Dislocations in n-type GaN can trap electrons and become charged lines. In this model calculation for 300 K, electrons cross parallel lines and scatter from them and from ionized donors, with one averaged rate per energy. Adding free electrons shortens the reach of each line's potential, but every electron leaves a charged donor behind; hence the maxima. $N$ is the number of lines per area, and the charge per length of line is fixed and equal in both crystals. Phonons, which would make the real room-temperature mobility far lower, are left out.

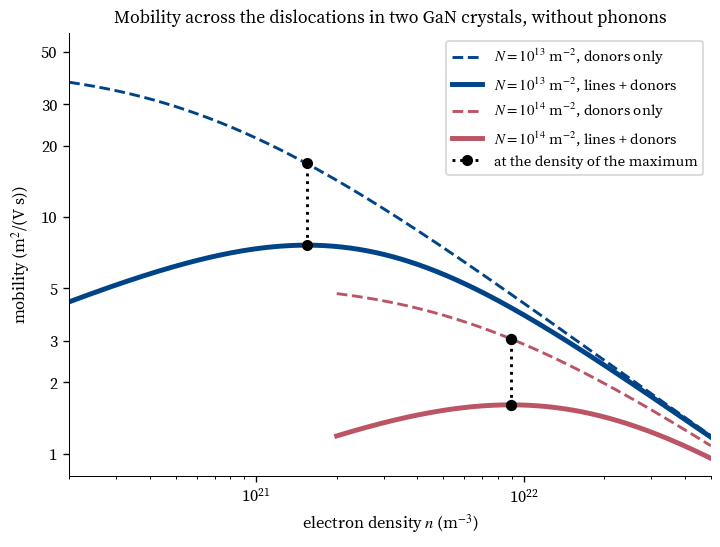

**1. The dashed curves contain no scattering from lines. Why does the line density still separate them?**

Trapped electrons came from donors too. If $D$ is their density in the blue crystal, neutrality requires $n+D$ ionized donors there and $n+10D$ in the salmon one. Towards the right, $n$ outweighs both additions and the dashed curves close up.

**2. How many electrons are trapped?**

Go to $n=2\times10^{21}$ m⁻³, where the salmon curves begin, and read the ratio $R$ of the blue dashed mobility to the salmon dashed one. At equal $n$ the screening is equal, so only the number of donors differs:

$$R=\frac{n+10D}{n+D}\quad\Rightarrow\quad D=n\,\frac{R-1}{10-R}.$$

Your reading should give $D\approx6\times10^{20}$ m⁻³.

**3. How far apart do the trapped electrons sit along a dislocation?**

Each cubic metre of the blue crystal holds $10^{13}$ m of line. The mean spacing is therefore

$$\frac{N}{D}\approx\frac{10^{13}}{6\times10^{20}}\ \text{m}\approx17\ \text{nm}.$$

Two curves without line scattering have revealed how the lines are charged.

**4. What does that spacing mean for the solid curves?**

They treat each line's charge as smooth, which cannot change an electron's momentum along the line. But an electron with energy $3kT$ has a wavelength of about 10 nm here, shorter than the spacing, so it can respond to separate charges. If these sit at random sites, they add scattering and the solid curves lie too high.